\section*{Appendix: Non-adiabatic electron transfer with a classical bath and one quantum mode}

\subsection*{1. Model and premises}

An electron passes from an occupied trap $D$ to a deeper empty trap $A$ in a gate oxide. This two-trap oxide is a model system. One local vibration of the acceptor trap, of angular frequency $\omega$, is treated by quantum mechanics, and the remaining vibrations $j$, of angular frequencies $\omega_j$, form a bath. The Hamiltonian is
\begin{equation}
H=|D\rangle H_D\langle D|+|A\rangle H_A\langle A|+V\left(|D\rangle\langle A|+|A\rangle\langle D|\right),
\end{equation}
with
\begin{equation}
H_D=h_D+g_D,\qquad H_A=\Delta G+h_A+g_A .
\end{equation}
Here $h$ belongs to the bath and $g$ to the quantum mode. With dimensionless coordinates and momenta, $[q,p]=\mathrm{i}$ and $[q_j,p_k]=\mathrm{i}\,\delta_{jk}$,
\begin{align}
h_D&=\sum_j\tfrac12\hbar\omega_j\left(p_j^2+q_j^2\right), &
h_A&=\sum_j\tfrac12\hbar\omega_j\left[p_j^2+(q_j-d_j)^2\right],\\
g_D&=\tfrac12\hbar\omega\left(p^2+q^2\right), &
g_A&=\tfrac12\hbar\omega\left[p^2+(q-d)^2\right].
\end{align}
A shift of the origin leaves the partition function of an oscillator unchanged. The offset $\Delta G$ between the two minima is therefore also the free energy of the transfer, negative when energy is released. The reorganisation energies of the bath and of the mode, and the Huang--Rhys factor $S$, are
\begin{equation}
\lambda_s=\sum_j\tfrac12\hbar\omega_j d_j^2,\qquad
\lambda_v=\tfrac12\hbar\omega d^2=S\hbar\omega,\qquad S=\tfrac12 d^2 .
\end{equation}

The derivation rests on four premises.
\begin{enumerate}
\item The coupling $V$ is real and independent of all coordinates (Condon approximation).
\item The coupling is weak and the final states are dense, so that Fermi's golden rule gives the rate. The vibrations on $D$ stay in thermal equilibrium at temperature $T$.
\item The bath is classical: its coordinates and momenta are commuting variables with a Boltzmann distribution.
\item The mode satisfies $\hbar\omega\gg k_BT$ and is taken to start in its ground state.
\end{enumerate}

\subsection*{2. The rate as a convolution}

Let $\mu$ label the vibrational states on $D$, with thermal weights $p_\mu$, and $\nu$ those on $A$. The golden rule reads
\begin{equation}
k=\frac{2\pi}{\hbar}V^2F,\qquad
F=\sum_{\mu,\nu}p_\mu\,|\langle\nu|\mu\rangle|^2\,\delta(E_\nu-E_\mu).
\end{equation}
Both $H_D$ and $H_A$ are sums of a bath part and a mode part. Hence the states are products, the overlaps and thermal weights factorise, and
\begin{equation}
E_\nu-E_\mu=\Delta G+\varepsilon_s+\varepsilon_v ,
\end{equation}
where $\varepsilon_s$ and $\varepsilon_v$ are the energies taken up by the bath and by the mode. The delta function can be split as
\begin{equation}
\delta(\Delta G+\varepsilon_s+\varepsilon_v)=\int_{-\infty}^{\infty}d\varepsilon\;
\delta(\varepsilon-\varepsilon_v)\,\delta(-\Delta G-\varepsilon-\varepsilon_s).
\end{equation}
For each part $x=s,v$ define the lineshape $L_x(\varepsilon)$ as the sum of $\delta(\varepsilon-\varepsilon_x)$ over the initial and final states of that part, weighted by thermal populations and squared overlaps. Then
\begin{equation}
F=\int_{-\infty}^{\infty}d\varepsilon\;L_v(\varepsilon)\,L_s(-\Delta G-\varepsilon).
\label{eq:conv}
\end{equation}
This is the convolution of the two lineshapes, evaluated at the released energy $-\Delta G$.

\subsection*{3. Lineshape of the classical bath}

The Fourier representation of the delta function turns the definition of $L_s$ into
\begin{equation}
L_s(\varepsilon)=\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}dt\;e^{\mathrm{i}\varepsilon t/\hbar}
\left\langle e^{\mathrm{i}h_Dt/\hbar}\,e^{-\mathrm{i}h_At/\hbar}\right\rangle ,
\end{equation}
where the brackets denote the thermal average on $D$. By premise 3 the two exponentials commute and combine into $e^{-\mathrm{i}Xt/\hbar}$, with
\begin{equation}
X=h_A-h_D=\lambda_s-\sum_j\hbar\omega_jd_jq_j .
\end{equation}
The time integral then gives $L_s(\varepsilon)=\langle\delta(\varepsilon-X)\rangle$, the probability density of the vertical energy gap $X$.

The Boltzmann factor $\exp[-\hbar\omega_jq_j^2/(2k_BT)]$ makes each $q_j$ an independent Gaussian variable with zero mean and variance $k_BT/(\hbar\omega_j)$. A linear combination of such variables is Gaussian. Its mean and variance are
\begin{equation}
\langle X\rangle=\lambda_s,\qquad
\left\langle(X-\lambda_s)^2\right\rangle=\sum_j(\hbar\omega_jd_j)^2\frac{k_BT}{\hbar\omega_j}=2\lambda_sk_BT ,
\end{equation}
and therefore
\begin{equation}
L_s(\varepsilon)=\frac{1}{\sqrt{4\pi\lambda_sk_BT}}
\exp\left[-\frac{(\varepsilon-\lambda_s)^2}{4\lambda_sk_BT}\right].
\label{eq:Ls}
\end{equation}

\subsection*{4. Lineshape of the quantum mode}

Let $|0\rangle$ be the ground state of $g_D$ and $|n'\rangle$ the eigenstates of $g_A$. The lowering operators of the two oscillators are
\begin{equation}
b=\frac{q+\mathrm{i}p}{\sqrt2},\qquad b'=\frac{q-d+\mathrm{i}p}{\sqrt2}=b-\sqrt S ,
\end{equation}
with the sign of $q$ chosen so that $d\ge0$. Since $b|0\rangle=0$,
\begin{equation}
b'|0\rangle=-\sqrt S\,|0\rangle .
\end{equation}
Multiply from the left by $\langle(n-1)'|$ and use $\langle(n-1)'|b'=\sqrt n\,\langle n'|$. This gives the recursion
\begin{equation}
\sqrt n\,\langle n'|0\rangle=-\sqrt S\,\langle(n-1)'|0\rangle ,
\end{equation}
whose solution is
\begin{equation}
\langle n'|0\rangle=\frac{(-\sqrt S)^n}{\sqrt{n!}}\,\langle0'|0\rangle .
\end{equation}
The states $|n'\rangle$ are complete, so the squared overlaps add up to 1. As $\sum_nS^n/n!=e^S$, this fixes $|\langle0'|0\rangle|^2=e^{-S}$, and
\begin{equation}
P_n=|\langle n'|0\rangle|^2=e^{-S}\frac{S^n}{n!} .
\end{equation}
The zero-point energies of $g_D$ and $g_A$ are equal. The transition $0\to n'$ therefore takes up the energy $n\hbar\omega$, and
\begin{equation}
L_v(\varepsilon)=\sum_{n=0}^{\infty}e^{-S}\frac{S^n}{n!}\,\delta(\varepsilon-n\hbar\omega).
\label{eq:Lv}
\end{equation}

\subsection*{5. The Marcus--Jortner formula}

Insert (\ref{eq:Ls}) and (\ref{eq:Lv}) into (\ref{eq:conv}). Each delta function sets $\varepsilon=n\hbar\omega$, and the square removes the overall sign of $-\Delta G-n\hbar\omega-\lambda_s$:
\begin{equation}
F=\frac{1}{\sqrt{4\pi\lambda_sk_BT}}\sum_{n=0}^{\infty}e^{-S}\frac{S^n}{n!}
\exp\left[-\frac{(\Delta G+\lambda_s+n\hbar\omega)^2}{4\lambda_sk_BT}\right].
\end{equation}
With $2\pi/\sqrt{4\pi\lambda_sk_BT}=\sqrt{\pi/(\lambda_sk_BT)}$ the rate becomes
\begin{equation}
\boxed{\;k=\frac{V^2}{\hbar}\sqrt{\frac{\pi}{\lambda_sk_BT}}\sum_{n=0}^{\infty}e^{-S}\frac{S^n}{n!}
\exp\left[-\frac{(\Delta G+\lambda_s+n\hbar\omega)^2}{4\lambda_sk_BT}\right]\;}
\label{eq:MJ}
\end{equation}

Each term is a Marcus rate for the driving force left after $n$ quanta have been deposited in the mode. It has the weight $P_n$ and the activation energy
\begin{equation}
\Delta G_n^{\ddagger}=\frac{(\Delta G+\lambda_s+n\hbar\omega)^2}{4\lambda_s}.
\end{equation}
For $S=0$ the terms with $n\ge1$ vanish, and (\ref{eq:MJ}) reduces to the Marcus rate with reorganisation energy $\lambda_s$.

Means and variances add under convolution. The Poisson weights have mean $S$ and variance $S$. As a function of $-\Delta G$, the rate is thus a profile with mean $\lambda_s+\lambda_v$ and variance $2\lambda_sk_BT+S(\hbar\omega)^2$.

\subsection*{6. Numerical illustration}

Consider the two-trap oxide at $T=300$ K. The following parameters are assumed: a mode of wavenumber $\tilde\nu=1300$ cm$^{-1}$, $S=1.5$, $\lambda_s=0.30$ eV, $\Delta G=-1.0$ eV and $V=1.0$ meV. The quantum is $\hbar\omega=hc\tilde\nu=161$ meV, against $k_BT=25.9$ meV, and $\lambda_v=0.242$ eV. In thermal equilibrium the fraction $e^{-\hbar\omega/k_BT}=0.00196$ of the mode's population would lie above the ground state; premise 4 sets it to zero.

The activation energy vanishes at $n=-(\Delta G+\lambda_s)/\hbar\omega=4.34$, which lies between two integers. The prefactor in front of the sum is 30.6 ns$^{-1}$. The central terms of (\ref{eq:MJ}), with $k_n$ the contribution of channel $n$ to the rate, are:

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $P_n$ & $\Delta G_n^{\ddagger}$ (meV) & $k_n$ (ns$^{-1}$)\\
\hline
2 & 0.251 & 119 & 0.0774\\
3 & 0.126 & 39.0 & 0.847\\
4 & 0.0471 & 2.55 & 1.30\\
5 & 0.0141 & 9.35 & 0.301\\
6 & 0.00353 & 59.4 & 0.0108\\
\hline
\end{tabular}
\end{center}

The channel $n=4$ has the lowest activation energy and supplies more than half of the rate. Summation from $n=0$ to $n=30$ gives
\begin{equation}
k=2.54\ \mathrm{ns}^{-1},\qquad 1/k=393\ \mathrm{ps}.
\end{equation}
With $S=0$ and all other parameters unchanged, the activation energy is $\Delta G_0^{\ddagger}=408$ meV and the rate is 4.22 ms$^{-1}$. In this model the quantum mode thus accelerates the transfer, because it takes up energy that the classical bath could accept only by thermal activation.

The quantum mode slows the transfer when little energy is released, but at strongly negative $\Delta G$ it keeps the rate high while the rate for $S=0$ falls steeply. The figure shows both rates against $\Delta G$ at $T=300$ K, with $\lambda_s=0.30$ eV, $V=1.0$ meV and, for the curve with the mode, $S=1.5$ and $\tilde\nu=1300$ cm$^{-1}$. The vertical line marks the value $\Delta G=-1.0$ eV used above.

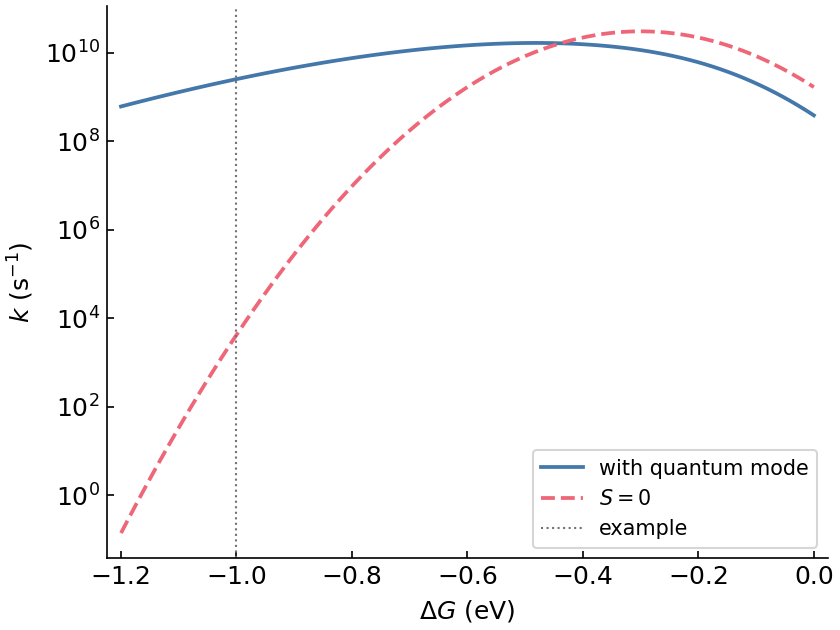

